# Diffusion loss in a sampling capillary: when is a tube long?

A sampling capillary carries 30 nm colloids from an ultrapure-water line to a particle counter. Some diffuse to the wall and are lost. The task is to find the lost fraction.

**Premises.** The flow is laminar and fully developed from the inlet. The inlet concentration $c_0$ is uniform. Every particle that touches the wall stays there. Axial diffusion, settling and the finite particle size at the wall are left out.

**Conventions.** The capillary has inner diameter $d$, radius $a=d/2$, length $L$, volume flow $Q$ and mean velocity $U=Q/(\pi a^2)$. The penetration $P$ is the flow-averaged outlet concentration divided by $c_0$, and the loss is $1-P$. The particle diffusivity is $D$, and

$$x=\frac{\pi D L}{Q}.$$

**Model data.** The liquid is a model liquid at 295 K with an assumed viscosity $\eta$ of 0.001 Pa s. The tube has $d$ = 0.25 mm and $L$ = 1 m, with $Q$ = 8 mm³/s. For dilute spheres of diameter $d_p$ with Stokes drag, the Stokes–Einstein relation $D=k_BT/(3\pi\eta d_p)$ gives $D$ = 1.44 × 10⁻¹¹ m²/s, so $x$ = 0.00566.

## The attempt (wrong)

**This solution is wrong. Its error is located below.**

1. The penetration is a sum of decaying modes, $P=\sum_n B_n e^{-\mu_n x}$.
2. The tube is 4000 diameters long, so it is a long tube and the first mode suffices: $P=B_1e^{-\mu_1x}$, with $B_1$ = 0.819 and $\mu_1$ = 3.66.
3. The loss is therefore $1-P$ = 19.8 %.

## The symptom

Let the length go to zero. The formula in step 2 then gives a loss of $1-B_1$, which is 18.1 %. A tube without a wall cannot collect particles.

Halving the tube shows the same defect: the formula changes the loss from 19.8 % to 18.9 %. Most of the computed loss does not come from the tube length.

## The faulty line

Step 2 is at fault. It judges length by $L/d$, but the modes decay with $x$. To see this, write $\rho=r/a$ and let $x$ also denote the running coordinate $\pi Dz/Q=Dz/(a^2U)$ at distance $z$ from the inlet. With the velocity $2U(1-\rho^2)$, the steady balance of convection and radial diffusion is

$$2(1-\rho^2)\frac{\partial c}{\partial x}=\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial c}{\partial\rho}\right),\qquad c(1,x)=0,\quad c(\rho,0)=c_0 .$$

The tube diameter has dropped out. At fixed $D$, $L$ and $Q$, the penetration is the same for every diameter that meets the premises.

Inserting $c=R_n(\rho)e^{-\mu_nx}$ gives a Sturm–Liouville problem with weight $w=\rho(1-\rho^2)$:

$$(\rho R_n')'+2\mu_n\,w\,R_n=0,\qquad R_n(1)=0,\quad R_n \text{ regular at } \rho=0 .$$

Its modes are orthogonal under $w$. Expanding the inlet profile and averaging over the flow gives

$$P=\frac{4}{c_0}\int_0^1 w\,c\,d\rho=\sum_n B_ne^{-\mu_nx},\qquad B_n=\frac{4\left(\int_0^1wR_n\,d\rho\right)^2}{\int_0^1wR_n^2\,d\rho}.$$

No $B_n$ is negative, and at $x=0$ they add up to 1. Dropping modes therefore lowers $P$ and overstates the loss.

The second mode has $\mu_2$ = 22.3 and $B_2$ = 0.0975. Relative to the first mode, it has faded along this capillary by the factor $e^{-(\mu_2-\mu_1)x}$ = 0.900. For it to fall to 0.01 of the first mode, the tube would need a length of

$$L=\frac{Q}{\pi D}\,\frac{1}{\mu_2-\mu_1}\ln\frac{B_2}{B_1\epsilon},\qquad \epsilon=\frac{B_2e^{-\mu_2x}}{B_1e^{-\mu_1x}},$$

which is 23.5 m. Measured by $x$, the capillary is short.

## The mended derivation

For small $x$, the depleted liquid forms a thin layer at the wall. Let $y=a-r$ be the distance from the wall. To leading order the layer is flat and the velocity in it is linear:

$$u=\gamma y,\qquad \gamma=\frac{4U}{a}=\frac{4Q}{\pi a^3},\qquad \gamma y\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial y^2}.$$

Set $\xi=y\,[\gamma/(9Dz)]^{1/3}$ and $c=c_0f(\xi)$. The equation becomes $f''=-3\xi^2f'$. With $f(0)=0$ and $f(\infty)=1$,

$$f(\xi)=\frac{1}{\Gamma(4/3)}\int_0^{\xi}e^{-s^3}ds .$$

The flux into the wall is the slope at $y=0$ times $D$:

$$J(z)=\frac{Dc_0}{\Gamma(4/3)}\left(\frac{\gamma}{9Dz}\right)^{1/3}.$$

Integrate over the wall and divide by the inlet particle flow $Qc_0$:

$$1-P\simeq\frac{2\pi a}{Qc_0}\int_0^LJ\,dz=\frac{3\pi aD}{\Gamma(4/3)\,Q}\left(\frac{\gamma}{9D}\right)^{1/3}L^{2/3}.$$

Since $\gamma^{1/3}$ is proportional to $1/a$, the radius cancels:

$$1-P\simeq\frac{12^{1/3}}{\Gamma(4/3)}\,x^{2/3}\qquad(x\to0).$$

The coefficient is 2.56. This loss vanishes at zero length, so the symptom is cured. For $x\to\infty$ the first mode remains, and $P\to B_1e^{-\mu_1x}$.

The cancellation can be followed in two tubes with the same $L$ and $Q$. Here $k$ is the wall flux averaged over the length, divided by $c_0$.

| $d$ (mm) | $U$ (mm/s) | $\gamma$ (1/s) | $k$ (m/s) | Leading-order loss (%) |
|---|---|---|---|---|
| 0.25 | 163 | 5220 | 8.29 × 10⁻⁷ | 8.14 |
| 0.5 | 40.7 | 652 | 4.15 × 10⁻⁷ | 8.14 |

Doubling the diameter doubles the wall area and halves $k$. This holds at fixed $Q$. At fixed $U$, $x=4DL/(Ud^2)$, and the diameter matters again.

## The size of the error

The leading law gives a loss of 8.14 %. To include the curved wall and the full velocity profile, solve the complete equation. With $s=2\rho^2-1$ it reads

$$(1-s)\frac{\partial c}{\partial x}=8\frac{\partial}{\partial s}\left[(1+s)\frac{\partial c}{\partial s}\right],\qquad P=\frac{1}{2c_0}\int_{-1}^{1}(1-s)\,c\,ds .$$

Expand $c$ in the functions

$$\psi_k=\sqrt{\frac{k+2}{8}}\,(1-s)\,P_k^{(3,0)}(s),\qquad k=0,1,2,\dots$$

where $P_k^{(3,0)}$ are Jacobi polynomials. These functions vanish at the wall and are orthonormal under the weight $1-s$. Projecting the equation onto them gives

$$P=\tfrac12\,h^{T}e^{-xH}h,\qquad H_{kl}=8\int_{-1}^{1}(1+s)\psi_k'\psi_l'\,ds,\qquad h_k=\int_{-1}^{1}(1-s)\psi_k\,ds .$$

With 40 functions, the results for the model capillary are:

| Method | Loss (%) |
|---|---|
| First mode alone (wrong here) | 19.8 |
| Leading short-tube law | 8.14 |
| Complete equation | 7.44 |

The slip overstates the loss by 12.3 percentage points, a factor of 2.66. The short-tube law exceeds the complete solution by 0.698 percentage points.

The error carries over to the reported concentration. The inlet value is the counter reading divided by $P$, so the wrong penetration makes the inferred inlet concentration too high by 15.4 %.

The test to apply before choosing a formula is the value of $(\mu_2-\mu_1)x$. If it is not large compared with 1, the higher modes must be kept or the short-tube law used for small $x$.

The complete solution stays close to the short-tube law in short tubes and joins the first mode in long ones, while the first mode alone levels off near a loss of 18.1 % as the tube is shortened. The loss is plotted against $L$ at fixed $Q$ = 8 mm³/s and $D$ = 1.44 × 10⁻¹¹ m²/s, with the points computed from the complete equation using fewer functions than in the table. The vertical lines mark the model capillary and the length at which the second mode has fallen to 0.01 of the first.

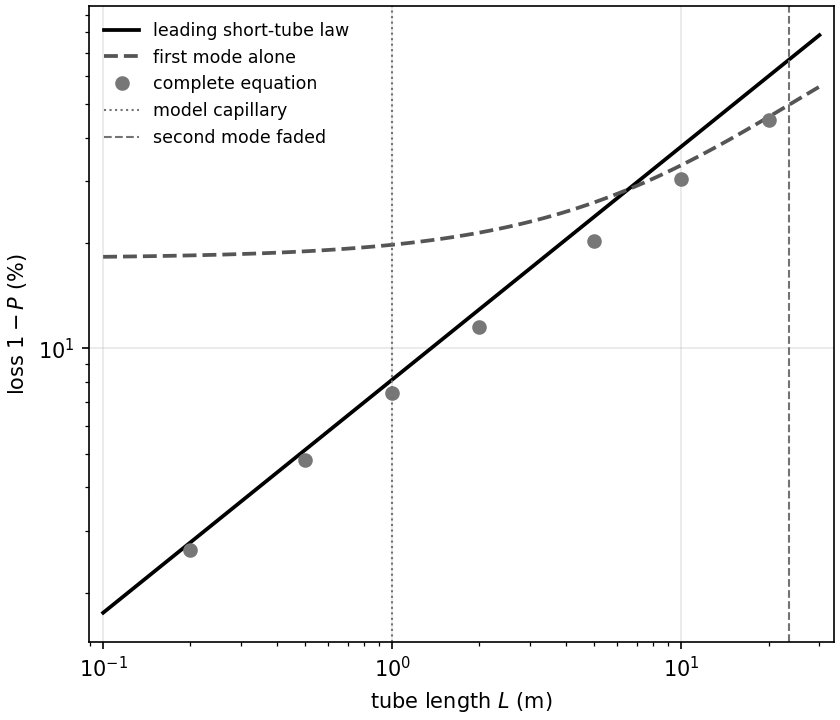

